# Appendix: Quasibound states behind the centrifugal barrier

Rotation adds a repulsive term to the potential of a diatomic molecule. The resulting barrier can hold the atoms together at energies above the dissociation limit. We derive the range of energy and angular momentum in which this happens and the contribution of the trapped states to the internal partition function.

## A.1 Premises and conventions

1. Two unlike atoms with reduced mass $\mu$ move on a single potential curve $V(r)$. The zero of energy is that of the separated atoms at rest. Electronic and nuclear-spin degeneracies are left out, and the angular momentum is that of the nuclear rotation.
2. $V$ is smooth, tends to $+\infty$ as $r\to0$, and has one stationary point, a minimum $-\varepsilon$ at $r_e$. At large $r$, $V\simeq-C_6/r^6$ and $V'\simeq6C_6/r^7$, with $C_6>0$.
3. The function $W(r)=V+\tfrac12rV'$ has one stationary point $r_c$, with $W'>0$ for $r<r_c$ and $W'<0$ for $r>r_c$.
4. Partition functions are classical phase integrals, with one state per volume $h^3$. Every trapped state carries its full Boltzmann weight, whatever its lifetime.

For rotational quantum number $J$ the radial motion takes place in the effective potential

$$U(r)=V(r)+\frac{A}{r^2},\qquad A=\frac{\hbar^2J(J+1)}{2\mu}.\tag{1}$$

In the phase integrals $A$ is the continuous variable $L^2/2\mu$, where $L$ is the classical angular momentum.

A state of energy $E<0$ is *bound*. A state with $E>0$ whose classical motion is confined to the inner side of a barrier of $U$ is *quasibound*, or metastable. In quantum mechanics it can tunnel through the barrier into the continuum of the same energy, and this decay is called rotational predissociation. States above the barrier top are counted as free.

## A.2 The locus of the extrema

The condition $U'=V'-2A/r^3=0$ places an extremum at $r$ when $A$ equals

$$a(r)=\tfrac12r^3V'(r).\tag{2}$$

Substituting this value in (1) gives the energy of the extremum:

$$E=V+\frac{a}{r^2}=V+\tfrac12rV'=W(r).\tag{3}$$

Neither $J$ nor $\mu$ appears in (3), so the extrema of all the effective potentials lie on the one curve $W(r)$. Differentiation gives $W'=\tfrac12r\left(V''+\frac{3}{r}V'\right)$, and hence

$$a'=r^2W',\qquad U''\big|_{A=a(r)}=V''+\frac{3}{r}V'=\frac{2W'}{r}.\tag{4}$$

The rising branch of $W$ therefore carries the minima of $U$, and the falling branch carries the maxima.

By premise 2, $W\simeq2C_6/r^6$ at large $r$. The falling branch thus approaches zero from above, and the maximum $E_c=W(r_c)$ is positive. Since $W(r_e)=-\varepsilon$ is negative, $r_e$ lies on the rising branch.

The function $a$ is negative for $r<r_e$ and vanishes at $r_e$. By (4) it then rises to $A_c=a(r_c)$, after which it falls to zero as $3C_6/r^4$. For $0<A<A_c$ the equation $a(r)=A$ consequently has two roots: a well at $r_w<r_c$, with energy $E_w$, and a barrier at $r_b>r_c$, with energy $E_b$. Along either branch,

$$\frac{dE}{dA}=\frac{W'}{a'}=\frac1{r^2}>0.\tag{5}$$

Well bottom and barrier top both rise with $A$, and they merge at $A=A_c$ in a horizontal inflection of energy $E_c$. For $A>A_c$ the slope $U'=2(a-A)/r^3$ is negative everywhere, and no well remains. Every quasibound state therefore satisfies

$$0<A<A_c,\qquad 0<E<E_b(A)<E_c=\max_r\left(V+\tfrac12rV'\right).\tag{6}$$

## A.3 The barrier of the dispersion tail

For the pure tail $V=-C_6/r^6$, equations (2) and (3) give $a=3C_6/r^4$ and $W=2C_6/r^6$. Solving the first for the radius and inserting it in the second yields the position and height of the barrier:

$$r_t=\left(\frac{3C_6}{A}\right)^{1/4},\qquad E_t=\frac{2}{\sqrt{C_6}}\left(\frac A3\right)^{3/2}.\tag{7}$$

For the full potential, $r_b\to\infty$ as $A\to0$, and there $a$ and $W$ take their tail forms. Hence $E_b/E_t\to1$ in this limit, and the barrier height grows initially as $[J(J+1)]^{3/2}$.

## A.4 The Lennard-Jones potential

Let $V=4\varepsilon(y^2-y)$ with $y=(\sigma/r)^6$, so that $C_6=4\varepsilon\sigma^6$. Since $r\,dy/dr=-6y$, we have $\tfrac12rV'=12\varepsilon y(1-2y)$, and

$$W=\varepsilon\,(8y-20y^2),\qquad a=12\,\varepsilon\sigma^2y^{2/3}(1-2y).\tag{8}$$

The parabola $W(y)$ has a single maximum, at $y=1/5$, and $y$ is monotonic in $r$. Premise 3 is therefore satisfied, with

$$r_c=5^{1/6}\sigma,\qquad E_c=\frac45\,\varepsilon,\qquad A_c=\frac{36}{5^{5/3}}\,\varepsilon\sigma^2.\tag{9}$$

Barriers have $0<y<1/5$ and wells have $1/5<y\le1/2$. The well bottom crosses zero at $y=2/5$, where $A$ equals $A_0=\tfrac{12}{5}(2/5)^{2/3}\varepsilon\sigma^2$. In units of $\varepsilon\sigma^2$, $A_0$ is 1.30 and $A_c$ is 2.46. Between these two values every trapped state is quasibound.

Inserting $A=a$ from (8) in (7) gives $E_t=8\varepsilon y(1-2y)^{3/2}$, where $y$ belongs to the barrier of the full potential. At equal $A$, therefore,

$$\frac{E_b}{E_t}=\frac{1-\tfrac52y}{(1-2y)^{3/2}}.\tag{10}$$

The logarithmic derivative of this ratio with respect to $y$ is $(1-5y)/[(2-5y)(1-2y)]$, which is positive on the barrier branch. The ratio thus rises from 1 at $A\to0$ to 1.076 at $A_c$. For this potential, (7) is a lower bound on the barrier height.

## A.5 The phase integral

We return to a general $V$ and split the relative momentum into a radial component $p_r$ and a transverse part of magnitude $p_\perp$. Integration over the angles turns $d^3r\,d^3p$ into $8\pi^2r^2p_\perp\,dr\,dp_r\,dp_\perp$. Because $A=r^2p_\perp^2/2\mu$, we have $r^2p_\perp dp_\perp=\mu\,dA$ at fixed $r$, and

$$\frac{d^3r\,d^3p}{h^3}=\frac{2\mu}{\hbar^2}\,dA\,\frac{dr\,dp_r}{h}.\tag{11}$$

By (1), the factor $2\mu\,dA/\hbar^2$ is the rotational weight $(2J+1)\,dJ$.

At energy $E$ the radial momentum obeys $p_r^2=2\mu(G-A)/r^2$, where

$$G(r)=r^2(E-V),\qquad G'=2r\,(E-W).\tag{12}$$

Motion is allowed where $A\le G(r)$. At fixed $r$ and $A$, the two signs of $p_r$ together contribute $2\mu\,dE/|p_r|$. Since $\partial|p_r|/\partial A=-\mu/(r^2|p_r|)$, the integral of $2\mu/|p_r|$ over $A$, from a lower limit $A_1$ up to $G$, equals $2r^2|p_r|$ taken at $A_1$. The density of states with $A>A_1$ is therefore

$$\rho(E;A_1)=\frac1\pi\left(\frac{2\mu}{\hbar^2}\right)^{3/2}\int r^2\sqrt{E-V-\frac{A_1}{r^2}}\;dr,\tag{13}$$

where the integral covers the radii of the states being counted. For bound states $A_1=0$, and all radii with $V<E$ contribute.

For $0<E<E_c$ the equation $W=E$ has two roots. By (12), $G$ rises from negative values to a maximum at the inner root, falls to a minimum at the outer root, and then grows without limit. The outer root is the radius $r_b$ of the barrier whose height is $E$. The minimum value is $G(r_b)=a(r_b)$, which we call $A_b(E)$.

The allowed region has a separate inner part when $A$ lies between this minimum and the maximum of $G$. The quasibound states thus fill the hump of $G$ above the level $A_b$. This hump extends from $r_1$, the inner solution of $G=A_b$, to $r_b$. For $E\ge E_c$, $G$ is increasing and has no hump. The metastable part of the partition function is then

$$q_m=\int_0^{E_c}\rho\big(E;A_b(E)\big)\,e^{-E/k_BT}\,dE,\qquad r_1<r<r_b.\tag{14}$$

The barrier enters as the boundary of the phase integral: by (5), the condition $A>A_b(E)$ is the condition $E<E_b(A)$. The internal partition function of all trapped states is $q=q_b+q_m$, where $q_b$ is the bound part.

## A.6 Evaluation for the Lennard-Jones potential

Define

$$B=\frac{\sigma\sqrt{2\mu\varepsilon}}{\hbar},\qquad\theta=\frac{k_BT}{\varepsilon},\qquad\Phi(x)=\frac32\int_0^1\sqrt{1-t}\;e^{xt}\,dt.$$

By Euler's integral representation, $\Phi$ is the confluent hypergeometric function ${}_1F_1(1;\tfrac52;x)$, and $\Phi(0)=1$.

**Bound states.** Put $A_1=0$ in (13), multiply by the Boltzmann factor, and integrate first over $V<E<0$ at fixed $r>\sigma$. The substitution $E=tV$ gives $\tfrac23|V|^{3/2}\Phi(|V|/k_BT)$ for the energy integral. With $r^2|dr|=\tfrac16\sigma^3y^{-3/2}dy$,

$$q_b=\frac{8B^3}{9\pi}\int_0^1(1-y)^{3/2}\,\Phi\!\left(\frac{4y(1-y)}{\theta}\right)dy.\tag{15}$$

As $\theta\to\infty$ this tends to the number of bound states, $N_b=16B^3/45\pi$.

**Quasibound states.** Label the energy by the position of its barrier, $y=(\sigma/r_b)^6$, so that $E=\varepsilon(8y-20y^2)$ and $dE=8\varepsilon(1-5y)\,dy$. Put $s=(r_b/r)^2$. Then $V=4\varepsilon(y^2s^6-ys^3)$ and $A_b/r^2=12\varepsilon y(1-2y)s$, which gives

$$E-V-\frac{A_b}{r^2}=4\varepsilon y\left[(s^3-3s+2)-y\,(s^6-6s+5)\right].$$

Both polynomials have a double zero at the barrier, $s=1$. Factoring it out leaves

$$E-V-\frac{A_b}{r^2}=4\varepsilon y\,(s-1)^2\,Q\,(Y-y),\tag{16}$$

$$Q(s)=s^4+2s^3+3s^2+4s+5,\qquad Y(s)=\frac{s+2}{Q(s)}.$$

The derivative $Y'=-3(s^4+4s^3+5s^2+4s+1)/Q^2$ is negative, so $Y$ falls from $1/5$ at $s=1$ to zero at infinity. The domain of (14) is therefore $s>1$, $0<y<Y(s)$. With $r^2|dr|=\tfrac12\sigma^3y^{-1/2}s^{-5/2}ds$, the powers of $y$ in front of the root cancel:

$$q_m=\frac{8B^3}{\pi}\int_1^\infty ds\,\frac{(s-1)\sqrt Q}{s^{5/2}}\int_0^{Y}dy\,(1-5y)\sqrt{Y-y}\;e^{-(8y-20y^2)/\theta}.\tag{17}$$

As $\theta\to\infty$ the inner integral becomes $\tfrac23Y^{3/2}-\tfrac43Y^{5/2}$. Using $QY=s+2$, we obtain the number of quasibound states,

$$N_m=\frac{16B^3}{3\pi}\int_1^\infty\frac{(s-1)\sqrt{s+2}}{s^{5/2}}\;Y(1-2Y)\,ds.\tag{18}$$

The factor $B^3$ cancels from $q_m/q_b$, which is thus a function of $\theta$ alone. Its logarithmic derivative with respect to $T$ is $(\langle E\rangle_m-\langle E\rangle_b)/k_BT^2$, where the brackets are thermal means over the two sets of states. This derivative is positive, because the first mean is positive and the second negative. The ratio therefore increases with temperature toward $N_m/N_b$, for which quadrature of (18) gives 0.714.

**The tail barrier as the boundary.** Inverting (7) gives the threshold $A_t(E)=3(C_6E^2/4)^{1/3}$. Let $q_t$ be the result of using $A_t$ in place of $A_b$ in (14), with the full $V$ kept in the integrand. Put $z=(\sigma/r_t)^6=E/8\varepsilon$ and now $s=(r_t/r)^2$. Then $A_t/r^2=12\varepsilon zs$, and

$$E-V-\frac{A_t}{r^2}=4\varepsilon z\,s^6(Z-z),\qquad Z(s)=\frac{(s-1)^2(s+2)}{s^6}.\tag{19}$$

At equal energy $8z=8y-20y^2$, so $z<y$ and $r_t>r_b$. Expression (19) is negative at $s=1$, and $G$ increases beyond $r_b$. It follows that $A_t>G(r_t)>G(r_b)=A_b$, and that $G<A_t$ between $r_b$ and $r_t$. For $E\ge E_c$, where $G$ is increasing, $G<A_t$ at all $r<r_t$.

The domain $s>1$, $0<z<Z(s)$ is thus the part of the hump that lies above $A_t$, a proper subset of the quasibound states. With $dE=8\varepsilon\,dz$ and $r^2|dr|=\tfrac12\sigma^3z^{-1/2}s^{-5/2}ds$, the substitution $z=tZ$ gives

$$q_t=\frac{16B^3}{3\pi}\int_1^\infty s^{1/2}Z^{3/2}\,\Phi\!\left(-\frac{8Z}{\theta}\right)ds\;<\;q_m.\tag{20}$$

The tail barrier therefore supplies a lower bound on the metastable part of $q$ in the form of a single integral.

## A.7 Illustration: rotational predissociation in a model of HgH

Take atomic masses of 201.97 amu for mercury and 1.008 amu for hydrogen, so that $\mu$ is 1.003 amu. For the potential take a Lennard-Jones curve with an assumed depth $\varepsilon$ of 0.4 eV and an assumed $\sigma$ of 1.6 Å. All the following values belong to this model.

The parameter $B$ is 22.2, and no quasibound state lies higher than $E_c$, which is 320 meV above the dissociation limit. Since $J(J+1)=B^2A/\varepsilon\sigma^2$, the well bottom is above that limit from $J$ = 25 onward, and the last effective potential with a well has $J$ = 34. Solving $a=A$ on the two branches of (8) gives the wells and barriers below; the last column is from (7).

| $J$ | $E_w$ (meV) | $r_b$ (Å) | $E_b$ (meV) | $E_t$ (meV) |
|---|---|---|---|---|
| 10 | −329 | 4.32 | 8.16 | 8.15 |
| 20 | −134 | 3.07 | 61.4 | 60.8 |
| 30 | 169 | 2.43 | 208 | 200 |
| 34 | 310 | 2.16 | 311 | 290 |

At $J$ = 20 the well reaches below the dissociation limit, and the states open to predissociation are those between zero and $E_b$. At $J$ = 30 the whole well lies above the limit, so every state trapped in it can predissociate.

The rotational quantum number $J$ is varied continuously in the figure, which shows $E_w$, $E_b$ and $E_t$ for $\varepsilon$ = 0.4 eV and $\sigma$ = 1.6 Å. The quasibound states lie below the barrier top and above both the dissociation limit and the well bottom, a region that closes where $E_w$ and $E_b$ merge at $E_c$ = 320 meV. The tail barrier follows $E_b$ closely at low $J$ and falls slightly below it as the well disappears.

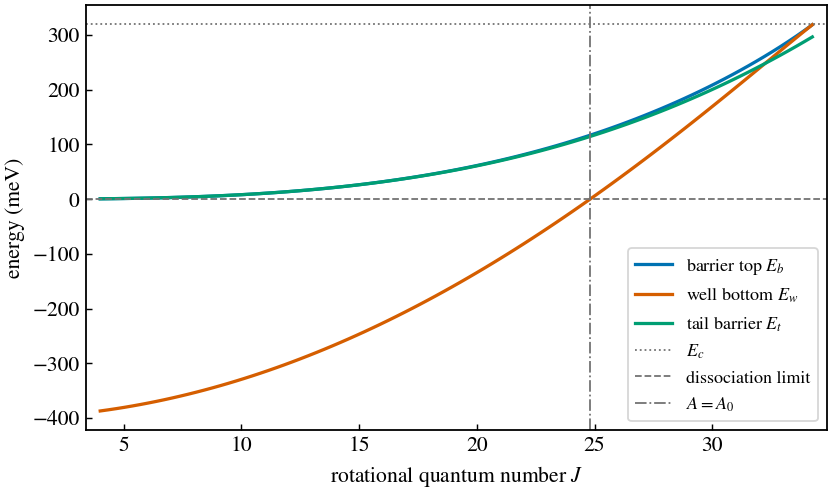

The classical state counts, which include the rotational degeneracy, are 1230 for $N_b$ and 881 for $N_m$. Equations (15), (17) and (20) give the classical partition functions, with energies measured from the separated atoms:

| $T$ (K) | $\theta$ | $q_b$ | $q_m$ | $q_m/q_b$ | $q_t/q_m$ |
|---|---|---|---|---|---|
| 1000 | 0.215 | 7820 | 462 | 0.0591 | 0.968 |
| 2000 | 0.431 | 2590 | 607 | 0.234 | 0.945 |
| 4000 | 0.862 | 1720 | 719 | 0.419 | 0.925 |
| $\infty$ | $\infty$ | 1230 | 881 | 0.714 | 0.898 |

In each row the tail barrier recovers more than four fifths of $q_m$. The ideal-gas equilibrium constant of $\mathrm{Hg}+\mathrm{H}\rightleftharpoons\mathrm{HgH}$ is proportional to the internal partition function of the molecule. Counting the quasibound states as molecules therefore multiplies the model's constant by $1+q_m/q_b$, which is 1.23 at 2000 K.